\section*{Bulk lifetime of a silicon wafer with two unequal sandblasted faces}

\subsection*{Problem}

Both faces of a p-type silicon wafer are sandblasted, each with a different grit. A short light pulse creates excess electrons uniformly across the wafer area, and the decay of a signal proportional to their total number is recorded in the dark. The data are:
\begin{itemize}
\item wafer thickness $W = 1\ \mathrm{mm}$;
\item electron diffusion coefficient $D = 30\ \mathrm{cm^2/s}$ (assumed);
\item surface recombination velocities $S_1 = 20000\ \mathrm{cm/s}$ at the front and $S_2 = 5000\ \mathrm{cm/s}$ at the rear (both assumed);
\item decay time read from the late, single-exponential part of the signal, $\tau_{\mathrm{eff}} = 30\ \mu\mathrm{s}$;
\item start of the fit window, $t_0 = 60\ \mu\mathrm{s}$ after the pulse.
\end{itemize}

Tasks:
\begin{enumerate}
\item[(a)] Derive the equation for the fundamental decay mode and identify its root.
\item[(b)] Find the surface contribution to the decay rate.
\item[(c)] Find the bulk lifetime $\tau_b$. Compare it with the values obtained if both velocities are taken as infinite, or if both are replaced by their arithmetic mean.
\item[(d)] By what factor does the second mode shrink relative to the fundamental before the fit window opens?
\end{enumerate}

\subsection*{Premises}

The excess density $n(x,t)$ depends on depth $x$ alone, with the front at $x=0$ and the rear at $x=W$. Injection is low, there is no trapping, and $D$, $\tau_b$, $S_1$ and $S_2$ are constants. The damaged layers are treated as thin, and their recombination is included in $S_1$ and $S_2$, which refer to the flat wafer area. Because $D$, $S_1$ and $S_2$ are assumed, the numerical results belong to this model wafer.

\subsection*{Solution}

\paragraph{(a) Mode equation.}
After the pulse,
\begin{equation}
\frac{\partial n}{\partial t} = D\frac{\partial^2 n}{\partial x^2} - \frac{n}{\tau_b}.
\end{equation}
The diffusion flux into each face equals the recombination there:
\begin{equation}
D\frac{\partial n}{\partial x}\bigg|_{0} = S_1 n(0,t), \qquad
-D\frac{\partial n}{\partial x}\bigg|_{W} = S_2 n(W,t).
\end{equation}
Insert a mode $n = \varphi(x)\,e^{-t/\tau_{\mathrm{eff}}}$ and define $b^2$ by
\begin{equation}
\frac{1}{\tau_{\mathrm{eff}}} = \frac{1}{\tau_b} + D b^2 .
\label{eq:rate}
\end{equation}
The depth profile then obeys $\varphi'' = -b^2\varphi$. This boundary-value problem is self-adjoint, so $b^2$ is real and $\varphi$ can be chosen real. Multiplying by $-D\varphi$ and integrating by parts gives
\begin{equation}
D b^2\int_0^W \varphi^2\,dx = D\int_0^W \varphi'^2\,dx + S_1\varphi(0)^2 + S_2\varphi(W)^2 .
\end{equation}
For positive $S_1$ and $S_2$ the right side is positive: it could vanish only for a constant profile that is zero at the faces, which is no mode. Hence $b^2>0$, and we take $b>0$.

The profile that satisfies the front condition is, up to a constant factor,
\begin{equation}
\varphi(x) = \cos bx + \frac{S_1}{bD}\sin bx .
\end{equation}
Inserting it into the rear condition and multiplying by $bD$ gives
\begin{equation}
(b^2D^2 - S_1S_2)\sin bW = bD\,(S_1+S_2)\cos bW .
\label{eq:polefree}
\end{equation}
Where $\cos bW$ and $b^2D^2-S_1S_2$ are nonzero, this is
\begin{equation}
\tan bW = \frac{bD\,(S_1+S_2)}{b^2D^2 - S_1S_2}.
\label{eq:tan}
\end{equation}

To identify the root, write the same profile as $\varphi \propto \cos(bx-\theta_1)$ with $\theta_1=\arctan[S_1/(bD)]$. The rear condition becomes $\tan(bW-\theta_1)=S_2/(bD)$. With the dimensionless quantities
\begin{equation}
y = bW, \qquad u_1 = \frac{S_1W}{D}, \qquad u_2=\frac{S_2W}{D},
\end{equation}
all modes follow from
\begin{equation}
y - \arctan\frac{u_1}{y} - \arctan\frac{u_2}{y} = m\pi, \qquad m = 0,1,2,\ldots
\label{eq:phase}
\end{equation}
The left side rises steadily from $-\pi$ at $y\to0$ to infinity. Each $m\ge 0$ therefore has one root, which lies between $m\pi$ and $(m+1)\pi$, and negative $m$ has none. The fundamental mode is $m=0$, with $0<y_0<\pi$.

At $y=\pi/2$ the left side of \eqref{eq:phase} is negative if $u_1u_2>\pi^2/4$. The fundamental root then lies beyond the pole of the tangent, and $\pi$ must be added to the principal arctangent of the right side of \eqref{eq:tan}. If $u_1u_2=\pi^2/4$, the root is $y_0=\pi/2$; equation \eqref{eq:polefree} still holds there, while both sides of \eqref{eq:tan} are undefined.

\paragraph{(b) Surface contribution.}
With $W = 0.100\ \mathrm{cm}$,
\begin{equation}
u_1 = \frac{(20000\ \mathrm{cm/s})(0.100\ \mathrm{cm})}{30\ \mathrm{cm^2/s}} = 66.7,
\qquad u_2 = 16.7.
\end{equation}
Both exceed $\pi/2$, so the root lies beyond the pole. Since $\arctan(u/y)=\pi/2-\arctan(y/u)$ for positive $u$ and $y$, equation \eqref{eq:phase} with $m=0$ can be iterated as
\begin{equation}
y \leftarrow \pi - \arctan\frac{y}{u_1} - \arctan\frac{y}{u_2}.
\end{equation}
Starting from $y=\pi$, the first three iterates are $2.9082$, $2.9252$ and $2.9240$. The root is $y_0=2.9241$. As a check, both sides of \eqref{eq:tan} equal $-0.221$ at this root.

Thus
\begin{equation}
b = \frac{y_0}{W} = 29.2\ \mathrm{cm^{-1}}, \qquad
D b^2 = 25.65\ \mathrm{ms^{-1}},
\end{equation}
which corresponds to a surface decay time $1/(Db^2)=39.0\ \mu\mathrm{s}$.

\paragraph{(c) Bulk lifetime.}
Equation \eqref{eq:rate} gives
\begin{equation}
\frac{1}{\tau_b} = \frac{1}{\tau_{\mathrm{eff}}} - Db^2
= (33.33 - 25.65)\ \mathrm{ms^{-1}}
= 7.68\ \mathrm{ms^{-1}},
\end{equation}
and hence
\begin{equation}
\tau_b = 130\ \mu\mathrm{s}.
\end{equation}

The two simplified treatments use the same reading but a different $y_0$:
\begin{itemize}
\item \emph{Infinite velocities.} Here $y_0\to\pi$, and the inferred bulk lifetime is $268\ \mu\mathrm{s}$, which is $2.06$ times the result above.
\item \emph{Arithmetic mean at both faces.} Equation \eqref{eq:phase} gives $y_0=2.9979$, and the inferred bulk lifetime is $157\ \mu\mathrm{s}$.
\end{itemize}
Both are too long for the model wafer because both overstate the surface rate. For the mean this follows from the concavity of $\arctan(u/y)$ in $u$: replacing two unequal values by their mean raises the sum of the arctangents and moves the root upward.

The three curves of inferred bulk lifetime draw apart as the measured decay time $\tau_{\mathrm{eff}}$ grows, so the same simplification costs more at a longer reading. They show $\tau_b$ from the actual velocities, from their arithmetic mean and from infinite velocities, with $W=1\ \mathrm{mm}$, $D=30\ \mathrm{cm^2/s}$, $S_1=20000\ \mathrm{cm/s}$ and $S_2=5000\ \mathrm{cm/s}$ held fixed; the vertical line marks the reading of $30\ \mu\mathrm{s}$.

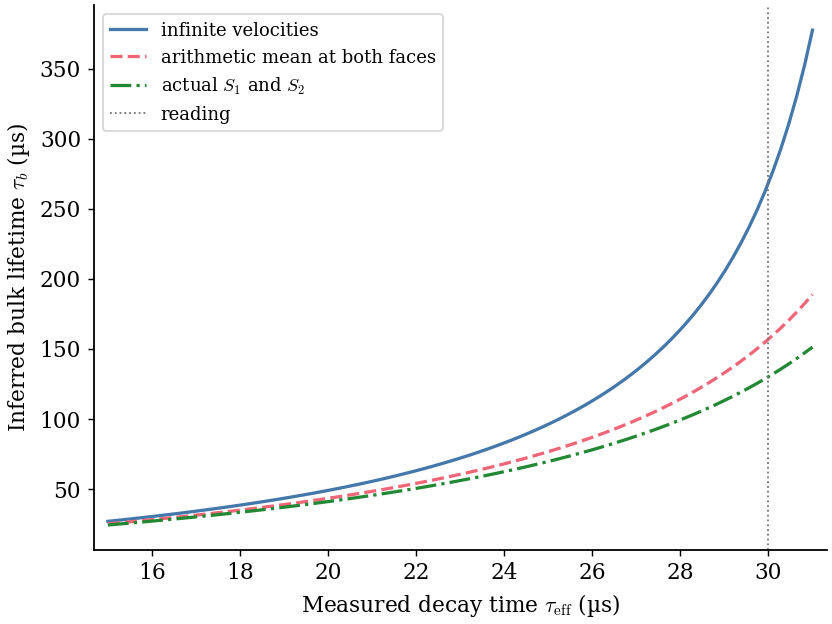

\paragraph{(d) Decay of the second mode.}
For $m=1$, equation \eqref{eq:phase} gives $y_1=5.8576$. The bulk rate is common to both modes and cancels in their amplitude ratio, which changes by the factor
\begin{equation}
\exp\!\left[-\frac{D\,(y_1^2-y_0^2)}{W^2}\,t_0\right] = 0.0097
\end{equation}
between the end of the pulse and $t_0=60\ \mu\mathrm{s}$. Higher modes have larger $y$ and shrink by a still smaller factor.

\subsection*{Result}

The fundamental root is $y_0=2.92$, the surface decay time is $39.0\ \mu\mathrm{s}$, and the bulk lifetime of the model wafer is $130\ \mu\mathrm{s}$.